# Closed dislocation multiplication law at constant stress

## 1. Premises and conventions

Let $N$ be the dislocation density, defined as line length per volume. It has the unit of an inverse area. The following premises define the model.

1. The density is uniform, all dislocations are mobile, and $N$ changes by multiplication alone.
2. The temperature $T$ and the resolved shear stress $\tau>0$ are constant in time. For a thermal stress this means that $\tau$ is prescribed and that plastic flow does not feed back on it.
3. The dislocations oppose the applied stress by a back stress $A\sqrt N$, with a constant $A>0$. The effective stress is
$$\tau_{\rm eff}=\tau-A\sqrt N .$$
4. The dislocation velocity is proportional to the effective stress, $v=B\,\tau_{\rm eff}$, with a mobility $B>0$ that depends on temperature alone.
5. A line of unit length that advances by a unit distance generates the new length $K\tau_{\rm eff}$, with a constant $K>0$.
6. The initial density $N_0=N(0)$ satisfies $0<N_0<\tau^2/A^2$, so that the effective stress is positive at the start.

In SI units $A$ is in N/m, $B$ in m/(Pa s) and $K$ in 1/(Pa m).

In unit time, the lines in a unit volume sweep the area $Nv$. By premise 5 the density grows at the rate $K\tau_{\rm eff}Nv$. Inserting premises 3 and 4 gives

$$\frac{dN}{dt}=K\,N\,B\,(\tau-A\sqrt N)^2. \tag{1}$$

The right-hand side vanishes at the density

$$N_\infty=\frac{\tau^2}{A^2}, \tag{2}$$

at which the back stress equals the applied stress.

## 2. Reduction to one dimensionless variable

Define the ratio of back stress to applied stress, a rate, and a dimensionless time:

$$x=\frac{A\sqrt N}{\tau}=\sqrt{\frac{N}{N_\infty}},\qquad \Gamma=KB\tau^2,\qquad \theta=\frac{\Gamma t}{2}. \tag{3}$$

Since $x$ is proportional to $\sqrt N$, the chain rule gives

$$\frac{dx}{dt}=\frac{x}{2N}\frac{dN}{dt}.$$

The effective stress is $\tau_{\rm eff}=\tau(1-x)$. With (1) this becomes

$$\frac{dx}{dt}=\frac{x}{2N}\,KNB\,\tau^2(1-x)^2=\frac{\Gamma}{2}\,x(1-x)^2,$$

or, in the dimensionless time,

$$\frac{dx}{d\theta}=x(1-x)^2. \tag{4}$$

The parameters $K$, $B$, $\tau$ and $A$ have dropped out of the equation. They remain in the scales of time and density and in the initial value $x_0=A\sqrt{N_0}/\tau$, which lies between 0 and 1 by premise 6.

The right-hand side of (4) is a polynomial, so the solution through a given initial value is unique. The constants $x=0$ and $x=1$ are themselves solutions. A solution that starts between them therefore cannot reach either one in finite time. It stays in $0<x<1$ and exists for all $t\ge0$. There $dx/d\theta>0$, so $x$ and $N$ increase steadily, and division by $x(1-x)^2$ is permitted at every time.

## 3. Integration

Separating the variables in (4) gives

$$\frac{dx}{x(1-x)^2}=d\theta .$$

The left-hand side is split into partial fractions:

$$\frac{1}{x(1-x)^2}=\frac1x+\frac1{1-x}+\frac1{(1-x)^2}. \tag{5}$$

To check this, put the right-hand side over the common denominator $x(1-x)^2$. The numerator is

$$(1-x)^2+x(1-x)+x=(1-2x+x^2)+(x-x^2)+x=1 .$$

For $0<x<1$ the three terms in (5) have the antiderivatives $\ln x$, $-\ln(1-x)$ and $1/(1-x)$. Define their sum as

$$F(x)=\ln\frac{x}{1-x}+\frac1{1-x}. \tag{6}$$

Integration from time 0 to time $t$ then gives the multiplication law

$$\boxed{\;\ln\frac{x}{1-x}+\frac{1}{1-x}=\frac{KB\tau^2t}{2}+F(x_0)\;} \tag{7}$$

The integration constant is thus fixed by the initial density. By (5), $F'(x)>0$ on the interval. Moreover $F\to-\infty$ as $x\to0$ and $F\to+\infty$ as $x\to1$. Hence (7) determines exactly one $x$ in the interval for each time.

In the original variables, (7) gives the time needed to multiply from $N_0$ to $N$:

$$t=\frac{2}{KB\tau^2}\left[\ln\frac{\sqrt N\,(\tau-A\sqrt{N_0})}{\sqrt{N_0}\,(\tau-A\sqrt N)}+\frac{\tau}{\tau-A\sqrt N}-\frac{\tau}{\tau-A\sqrt{N_0}}\right]. \tag{8}$$

## 4. The density as an explicit function of time

Let $u$ be the ratio of back stress to effective stress,

$$u=\frac{x}{1-x}=\frac{A\sqrt N}{\tau_{\rm eff}},\qquad x=\frac{u}{1+u},\qquad \frac1{1-x}=1+u, \tag{9}$$

and let $u_0=x_0/(1-x_0)$ be its initial value. Insert (9) in (7). The constant 1 cancels between the two sides, which leaves

$$u+\ln u=\theta+c,\qquad c=u_0+\ln u_0. \tag{10}$$

Exponentiation gives

$$u\,e^{u}=u_0\,e^{u_0+\theta}.$$

The function $we^w$ increases from 0 to infinity for $w\ge0$. Its inverse on this range is the principal branch $W$ of the Lambert function. Therefore

$$u(t)=W\!\left(u_0\,e^{u_0+\Gamma t/2}\right),\qquad N(t)=\frac{\tau^2}{A^2}\left(\frac{u(t)}{1+u(t)}\right)^2. \tag{11}$$

At $t=0$ the definition of $W$ gives $u=u_0$, so (11) returns the initial density.

Differentiating (10) with respect to $\theta$ gives

$$\frac{du}{d\theta}=\frac{u}{1+u}. \tag{12}$$

For $u\ll1$ the right-hand side tends to $u$, which means exponential growth. For $u\gg1$ it tends to 1, which means linear growth of $u$. Sections 5 and 7 derive the corresponding laws for the density.

## 5. Early stage: exponential growth

From (10), $\theta=(u-u_0)+\ln(u/u_0)$, so that

$$\frac{u}{u_0}=e^{\theta}\,e^{-(u-u_0)} .$$

Since $N/N_0=(x/x_0)^2$ and $x=u/(1+u)$, it follows without approximation that

$$\frac{N}{N_0}=e^{\Gamma t}\,e^{-2(u-u_0)}\left(\frac{1+u_0}{1+u}\right)^2. \tag{13}$$

For $u\ge u_0$ the two factors behind $e^{\Gamma t}$ are at most 1. The derivative of $\ln(1+u)$ is at most 1 for $u\ge0$, which gives

$$\ln\frac{1+u}{1+u_0}\le u-u_0 .$$

The last factor in (13) is therefore at least $e^{-2(u-u_0)}$. Together these statements enclose the density:

$$e^{-4(u-u_0)}\le\frac{N}{N_0\,e^{\Gamma t}}\le1. \tag{14}$$

As long as $u-u_0\ll1$, the density thus follows

$$N\simeq N_0\,e^{KB\tau^2t}. \tag{15}$$

To find how long this stage lasts, choose a small fixed $\delta>0$. By (10), $u$ reaches $u_0+\delta$ at

$$\frac{\Gamma t_\delta}{2}=\delta+\ln\left(1+\frac{\delta}{u_0}\right).$$

This time grows without bound as $u_0\to0$. A distinct exponential stage, with many factors of $e$ in density, therefore requires $u_0$ so small that $\ln(\delta/u_0)\gg1$. The exponent in (15) is $\Gamma t$, whereas $x$ grows as $e^{\Gamma t/2}$, because $N$ is proportional to $x^2$.

## 6. Fastest multiplication

With $N=N_\infty x^2$, equation (1) reads

$$\frac{dN}{dt}=\Gamma N_\infty\,x^2(1-x)^2. \tag{16}$$

The product $x(1-x)$ has the derivative $1-2x$ and is largest at $x=1/2$. The multiplication rate is therefore largest when the back stress is half the applied stress. At that point

$$N=\frac{N_\infty}{4},\qquad \left(\frac{dN}{dt}\right)_{\max}=\frac{\Gamma N_\infty}{16}=\frac{KB\tau^4}{16A^2}. \tag{17}$$

If $x_0<1/2$, this point is passed at a time $t_{1/2}>0$. It corresponds to $u=1$, and (10) gives

$$t_{1/2}=\frac{2}{\Gamma}\left(1-u_0-\ln u_0\right). \tag{18}$$

## 7. Late stage: algebraic approach to the final density

As $\theta\to\infty$, the right-hand side of (10) grows without bound, so $u\to\infty$. Division of (10) by $u$ gives

$$\frac{\theta+c}{u}=1+\frac{\ln u}{u}\to1 .$$

Hence $u/\theta\to1$. Since $1-x=1/(1+u)$ by (9),

$$\boxed{\;1-x\simeq\frac1\theta=\frac{2}{KB\tau^2t}\qquad(t\to\infty)\;} \tag{19}$$

Here $\simeq$ means that the ratio of the two sides tends to 1.

The next correction also follows from (10). Because $u/\theta\to1$, the difference $\ln u-\ln\theta$ tends to 0. Replacing $\ln u$ by $\ln\theta$ in $u=\theta+c-\ln u$ gives

$$1-x=\frac{1}{\theta-\ln\theta+c+1+o(1)}, \tag{20}$$

where $o(1)$ denotes a term that tends to 0. The initial density enters through $c$ and is absent from the leading law (19).

Two consequences follow. The effective stress is $\tau(1-x)$, so it decays as

$$\tau_{\rm eff}\simeq\frac{2}{KB\tau t}. \tag{21}$$

The missing density is $N_\infty-N=N_\infty(1-x)(1+x)$, where $1+x\to2$. With (2) and (19),

$$N_\infty-N\simeq\frac{4}{KBA^2t}. \tag{22}$$

The applied stress cancels from (22). It sets the final density, while the leading law for the remaining deficit depends on $K$, $B$, $A$ and time.

The algebraic decay originates in the double zero of (4) at $x=1$. With $y=1-x$, equation (4) becomes $dy/d\theta=-(1-y)y^2$, whose leading part for small $y$ is $-y^2$. One factor $y$ comes from the velocity and the other from the multiplication per swept distance.

## 8. Numerical illustration: a gallium arsenide model crystal

Consider a model of a gallium arsenide crystal held at 1200 K under a constant resolved thermal stress of 0.5 MPa. The initial density is 1000 cm⁻². The material parameters are assumed, and the results are those of the model:

- back-stress coefficient $A$ = 3 N/m (assumed);
- multiplication constant $K$ = 0.001 1/(Pa m) (assumed);
- mobility $B=B_0\exp[-Q/(k_{\rm B}T)]$, with $B_0$ = 10⁻⁴ m/(Pa s) and $Q$ = 1.4 eV (both assumed).

**Scales.** The mobility is $B$ = 1.32 × 10⁻¹⁰ m/(Pa s). The rate in (3) is $\Gamma$ = 0.0330 s⁻¹, and the final density (2) is $N_\infty$ = 2.78 × 10⁶ cm⁻². The initial values are $x_0$ = 0.0190 and $u_0$ = 0.0193.

**Course of multiplication.** Equation (11) gives the density at three times. The last column contains the leading late-stage law (19).

| $t$ (s) | $x$ | $N$ (cm⁻²) | $1-x$ | $2/(\Gamma t)$ |
|---|---|---|---|---|
| 60 | 0.0480 | 6400 | 0.952 | 1.01 |
| 600 | 0.817 | 1.85 × 10⁶ | 0.183 | 0.101 |
| 7200 | 0.991 | 2.73 × 10⁶ | 0.00900 | 0.00842 |

**Early stage.** At 60 s the exponential law (15) gives 7230 cm⁻². The density from (11) is 0.885 times this value. The lower bound in (14) is 0.883, so the result lies in the derived interval.

**Fastest multiplication.** By (18) the rate peaks at $t_{1/2}$ = 299 s, between the first two times in the table. The density is then 6.94 × 10⁵ cm⁻², and by (17) it rises at 5730 cm⁻² s⁻¹.

**Late stage.** At 7200 s the corrected law (20), with its $o(1)$ term dropped, gives $1-x$ = 0.00901. This is closer to the value 0.00900 from (11) than the leading law is. The density has reached 98.2 percent of $N_\infty$, and the effective stress has fallen to 4.50 kPa.

How long does the crystal remember its initial density? The figure shows $1-x=\tau_{\rm eff}/\tau$ from (11) for three values of $N_0$, together with the leading law (19), at the fixed temperature of 1200 K and the fixed stress of 0.5 MPa. A lower initial density delays the fall of the effective stress, but at late times the three curves draw together and approach the common line $2/(\Gamma t)$.

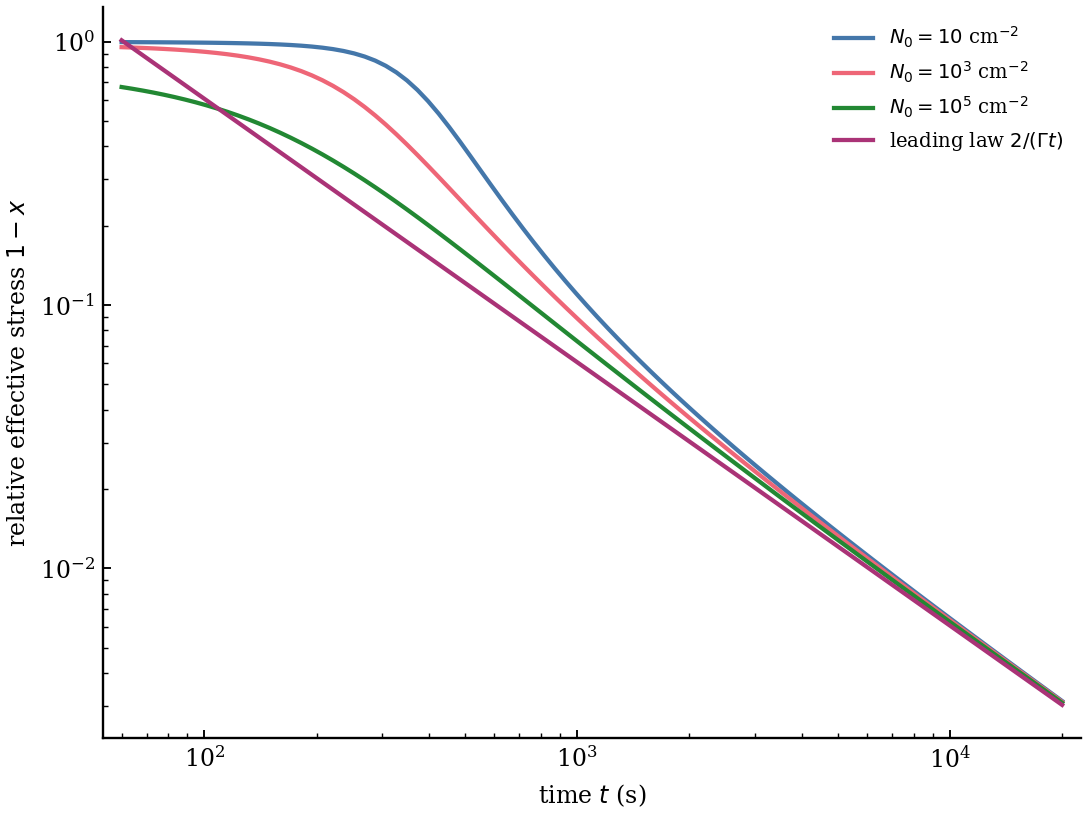

